# How an intercombination line borrows its intensity

The transition $ns\,np\;{}^3P_1\to ns^2\;{}^1S_0$ changes the spin from 1 to 0, and the electric dipole operator does not act on spin. The line gets its strength from a singlet component that spin–orbit coupling mixes into the upper state. This guide derives that component, the ratio of the two decay rates, and the growth of the rate with nuclear charge. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

1. Two electrons move outside inert closed shells. The excited states belong to one configuration, $ns\,np$, and the ground state $g$ is a pure spin singlet with $J=0$.
2. Spin–orbit coupling is the one-electron operator
$$H_{so}=\sum_i \xi(r_i)\,\mathbf l_i\cdot\mathbf s_i,\qquad \xi(r)=\frac12\left(\frac{\hbar}{m_ec}\right)^2\frac1r\frac{dU}{dr},$$
where $U$ is the central potential energy and $\mathbf l,\mathbf s$ are in units of $\hbar$.
3. The $s$ orbital is common to singlet and triplet. The normalised $p$ radial functions $P_S(r)$ and $P_T(r)$ may differ. Define
$$\zeta=\int_0^\infty P_T^2\,\xi\,dr,\qquad \lambda=\frac1\zeta\int_0^\infty P_S\,\xi\,P_T\,dr,$$
and take $\zeta>0$, $\lambda>0$.
4. Decay is spontaneous electric dipole emission in vacuum, with $\mathbf D=-e\sum_i\mathbf r_i$.
5. Before mixing, the singlet level with $J=1$ lies above the triplet level with $J=1$.

The names ${}^1P_1$ and ${}^3P_1$ for the mixed levels refer to their parent states. Subscripts 1 and 3 mark quantities of the singlet-like and triplet-like lines.

## Step 1: Reduce the problem to the $p$ electron

The spatial functions are $[s(1)p(2)\pm p(1)s(2)]/\sqrt2$, with plus for the singlet and minus for the triplet.

**Predict:** which electron contributes to a matrix element of $H_{so}$?

Both total wave functions are antisymmetric, so the terms $i=1$ and $i=2$ contribute equally, and we may take twice the term $i=2$. Since $\mathbf l$ gives zero on an $s$ orbital, acting to the right or to the left, the part with $p$ in position 2 on both sides survives. Its normalisation factor $\tfrac12$ cancels the factor 2. The angular and spin problem is therefore that of
$$X=\mathbf l\cdot\mathbf s_p ,$$
with the $s$ electron in position 1 and the $p$ electron in position 2. The radial factor is $\zeta$ between triplet states and $\lambda\zeta$ between singlet and triplet.

## Step 2: Build the two states with $J=1$

Because $H_{so}$ commutes with the total angular momentum $\mathbf J$, it connects states of equal $J$ and $M$, and its matrix elements do not depend on $M$. We choose $M=1$. Let $|m\rangle$ be the orbital state of the $p$ electron and
$$\chi_{00}=\frac{\alpha\beta-\beta\alpha}{\sqrt2},\quad \chi_{10}=\frac{\alpha\beta+\beta\alpha}{\sqrt2},\quad \chi_{11}=\alpha\alpha .$$

The singlet state is $|S\rangle=|1\rangle\chi_{00}$. For the triplet, two products have $M=1$: $|0\rangle\chi_{11}$ and $|1\rangle\chi_{10}$.

**Predict:** which combination of them has $J=1$ rather than $J=2$?

A state with $M=J$ is annihilated by $J_+$. Each product gives $\sqrt2\,|1\rangle\chi_{11}$ under $J_+$, so their difference is annihilated:
$$|T\rangle=\frac{|0\rangle\chi_{11}-|1\rangle\chi_{10}}{\sqrt2}.$$
The overall sign is a convention, chosen here to make the coupling positive.

## Step 3: Let $X$ act on the singlet

Write $X=l_zs_{pz}+\tfrac12(l_+s_{p-}+l_-s_{p+})$ and treat the terms in turn.

- The first term gives $l_zs_{pz}|1\rangle\chi_{00}=-\tfrac12|1\rangle\chi_{10}$, because $s_{pz}$ reverses the relative sign of $\alpha\beta$ and $\beta\alpha$.
- The second term vanishes, because $l_+|1\rangle=0$.
- In the third term, $l_-|1\rangle=\sqrt2|0\rangle$ and $s_{p+}\chi_{00}=\chi_{11}/\sqrt2$. It gives $\tfrac12|0\rangle\chi_{11}$.

**Predict:** what state is the sum?

$$X|S\rangle=\tfrac12\big(|0\rangle\chi_{11}-|1\rangle\chi_{10}\big)=\frac1{\sqrt2}\,|T\rangle .$$

The singlet thus has no diagonal spin–orbit energy, and its coupling to the triplet is
$$\eta=\langle T|H_{so}|S\rangle=\frac{\lambda\zeta}{\sqrt2}.$$

## Step 4: Find the diagonal energy of the triplet

For $l=1$ and spin $\tfrac12$, $X=\tfrac12[j(j+1)-l(l+1)-\tfrac34]$ has the eigenvalue $\tfrac12$ for $j=\tfrac32$ and $-1$ for $j=\tfrac12$. Hence $(X-\tfrac12)(X+1)=0$, or
$$X^2=\tfrac12-\tfrac12X .$$

**Predict:** how does this identity give $X|T\rangle$ without another calculation with ladder operators?

Apply it to $|S\rangle$. The left side is $X^2|S\rangle=X|T\rangle/\sqrt2$. The right side is $\tfrac12|S\rangle-|T\rangle/(2\sqrt2)$. Multiplication by $\sqrt2$ yields
$$X|T\rangle=\frac1{\sqrt2}|S\rangle-\frac12|T\rangle .$$
The triplet level with $J=1$ is therefore shifted by $-\zeta/2$.

## Step 5: Diagonalise the two-state block

Let $E_S$ be the singlet energy and $E_T$ the triplet energy including the shift $-\zeta/2$. Both are energies before singlet–triplet mixing. With $\delta=E_S-E_T>0$, the block in the order $(S,T)$ is
$$H=\begin{pmatrix}E_S&\eta\\\eta&E_T\end{pmatrix}.$$

Write the mixed states as
$$|{}^1P_1\rangle=\cos\theta\,|S\rangle+\sin\theta\,|T\rangle,\qquad
|{}^3P_1\rangle=-\sin\theta\,|S\rangle+\cos\theta\,|T\rangle .$$

**Predict:** what condition fixes $\theta$?

The matrix element of $H$ between the two mixed states must vanish:
$$\eta(\cos^2\theta-\sin^2\theta)-\delta\sin\theta\cos\theta=\eta\cos2\theta-\tfrac12\delta\sin2\theta=0 .$$
Therefore
$$\tan2\theta=\frac{2\eta}{\delta},\qquad 0<2\theta<\frac{\pi}{2}.$$

The spacing of the mixed levels is the difference of their expectation values,
$$\Delta E=\delta\cos2\theta+2\eta\sin2\theta=\sqrt{\delta^2+4\eta^2}.$$
Since $\sin2\theta=2\eta/\sqrt{\delta^2+4\eta^2}$, the angle can be written with the spacing of the mixed levels:
$$\boxed{\;\sin2\theta=\frac{\sqrt2\,\lambda\zeta}{\Delta E}\;}$$

For $\lambda\zeta\ll\Delta E$, replacing the sine by its argument gives
$$\theta\simeq\frac{\lambda\zeta}{\sqrt2\,\Delta E}.$$

## Step 6: Turn the admixture into a decay rate

For an upper level $u$ with $J=1$, averaging over its three values of $M$ gives
$$A_u=\frac{\omega_u^3}{3\pi\varepsilon_0\hbar c^3}\;\frac13\sum_M\big|\langle g|\mathbf D|u,M\rangle\big|^2 .$$

**Predict:** which part of each mixed state survives in the dipole matrix element?

The operator $\mathbf D$ leaves spin functions unchanged, and singlet and triplet spin functions are orthogonal. Hence $\langle g|\mathbf D|T\rangle=0$, and
$$\langle g|\mathbf D|{}^3P_1\rangle=-\sin\theta\,\langle g|\mathbf D|S\rangle,\qquad
\langle g|\mathbf D|{}^1P_1\rangle=\cos\theta\,\langle g|\mathbf D|S\rangle .$$

Both amplitudes contain the same singlet matrix element, with the same radial function $P_S$. It cancels in the ratio, also for $\lambda\ne1$:
$$\boxed{\;\frac{A({}^3P_1)}{A({}^1P_1)}=\left(\frac{\omega_3}{\omega_1}\right)^3\tan^2\theta\;}$$

The word "borrowing" has a precise meaning here. The squared dipole matrix elements of the two lines are the fractions $\sin^2\theta$ and $\cos^2\theta$ of the unmixed singlet value, and these add to 1. What the triplet-like line gains in squared matrix element, the singlet-like line loses.

## Step 7: Follow the rate along an isoelectronic sequence

Now fix the number of electrons and raise the nuclear charge $Z$. In this step the orbitals are hydrogenic, each quantity is kept to its leading power of $Z$, $\lambda=1$, and $\alpha Z\ll1$, where $\alpha$ is the fine-structure constant. The upper configuration may also be $ns\,n'p$ with $n'\ne n$: Steps 1 to 6 used the angular momenta of the orbitals, not their principal quantum numbers.

**Predict:** if all lengths shrink as $1/Z$, how do $\zeta$, the exchange energy and the dipole matrix element scale?

- The nuclear field gives $\xi\propto Z/r^3$, so $\zeta\propto Z\cdot Z^3=Z^4$.
- Electron repulsion varies as an inverse length. The singlet–triplet gap before spin–orbit coupling, $2\kappa$ with exchange integral $\kappa$, is therefore $\propto Z$.
- The dipole matrix element is a length times a charge, so it is $\propto Z^{-1}$.

For weak spin–orbit coupling, $\zeta\ll\kappa$, the spacing is $\Delta E\simeq2\kappa$. Then $\theta\propto Z^4/Z=Z^3$ and $\tan^2\theta\propto Z^6$.

The transition frequency depends on the shells involved. If the principal quantum number changes, the hydrogenic energies differ and $\omega\propto Z^2$. If it does not, the hydrogenic energies cancel and the gap comes from electron repulsion, so $\omega\propto Z$. The rate varies as $\omega^3$ times the squared dipole matrix element times the squared admixture:

| Transition | $\omega^3$ | squared dipole | admixture | $A({}^3P_1)$ |
|---|---|---|---|---|
| $\Delta n=1$ | $Z^6$ | $Z^{-2}$ | $Z^6$ | $Z^{10}$ |
| $\Delta n=0$ | $Z^3$ | $Z^{-2}$ | $Z^6$ | $Z^7$ |

These powers compare ions with equal electron number. They do not compare neutral atoms down a group, where the electron number changes with $Z$.

**Predict:** can the factor $Z^6$ from the admixture continue without limit?

Put $x=\zeta/(2\kappa)\propto Z^3$. With the diagonal shift included, $\delta=2\kappa+\zeta/2$, and Step 5 gives
$$\tan2\theta=\frac{\sqrt2\,x}{1+x/2}.$$
This rises with $x$ towards $2\sqrt2$. Solving $2\tan\theta/(1-\tan^2\theta)=2\sqrt2$ for the positive root gives
$$\tan\theta\to\frac1{\sqrt2},\qquad \tan^2\theta\to\frac12 .$$

This is the jj limit. There the lower state satisfies $X=-1$, which means that the $p$ electron has $j=\tfrac12$. One third of that state is singlet, since $\sin^2\theta=\tfrac13$. The power laws $Z^{10}$ and $Z^7$ thus rest on $\zeta\ll\kappa$, and they end as the mixing angle saturates.

Step 7 is illustrated here by the admixture factor $\tan^2\theta$ as a function of $x=\zeta/(2\kappa)$, with $\lambda=1$ held fixed. At small $x$ the two-state result follows the weak-coupling law $x^2/2$, which is the factor $Z^6$; at larger $x$ it bends away and approaches the jj limit $\tfrac12$. The weak-coupling law would reach that limit already at $x=1$, where the two-state result is only 0.16.

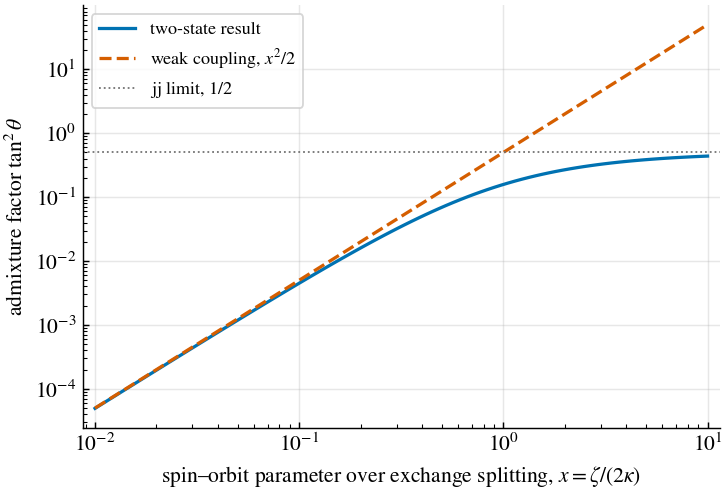

## Step 8: A numerical illustration at the mercury wavelengths

Take the mercury pair with given vacuum wavelengths $\Lambda_3=$ 253.7 nm for the triplet-like line and $\Lambda_1=$ 184.9 nm for the singlet-like line. Describe it by the two-state model with an assumed spin–orbit parameter $\zeta=$ 0.5 eV and an assumed radial factor $\lambda=$ 0.9. The mixing angle and the rate ratio below are results of this model.

**Predict:** must the unmixed energies be known to find $\theta$?

They need not be, because the boxed relation of Step 5 contains the spacing of the mixed levels. Both lines end on the same ground level, so
$$\Delta E=hc\left(\frac1{\Lambda_1}-\frac1{\Lambda_3}\right),$$
which is 1.818 eV. The calculation then runs as follows.

1. The coupling $\eta=\lambda\zeta/\sqrt2$ is 0.318 eV.
2. The relation $\sin2\theta=2\eta/\Delta E$ gives $\sin2\theta=$ 0.350, hence $\theta=$ 0.179 rad.
3. The admixture factor is $\tan^2\theta=$ 0.0327.
4. Because $\omega=2\pi c/\Lambda$, the frequency factor is $(\omega_3/\omega_1)^3=(\Lambda_1/\Lambda_3)^3=$ 0.387.

The product of the last two factors is the ratio of the decay rates:
$$\frac{A({}^3P_1)}{A({}^1P_1)}=\left(\frac{\Lambda_1}{\Lambda_3}\right)^3\tan^2\theta ,$$
with the value 0.0126. The singlet-like level decays 79.1 times as fast as the triplet-like level in this model.

Replacing $\tan\theta$ by the weak-coupling expression $\lambda\zeta/(\sqrt2\,\Delta E)$ gives 0.0119 instead, which is lower by 6.2 percent. The triplet-like state contains 3.16 percent singlet character, and its whole dipole decay rate comes from that component.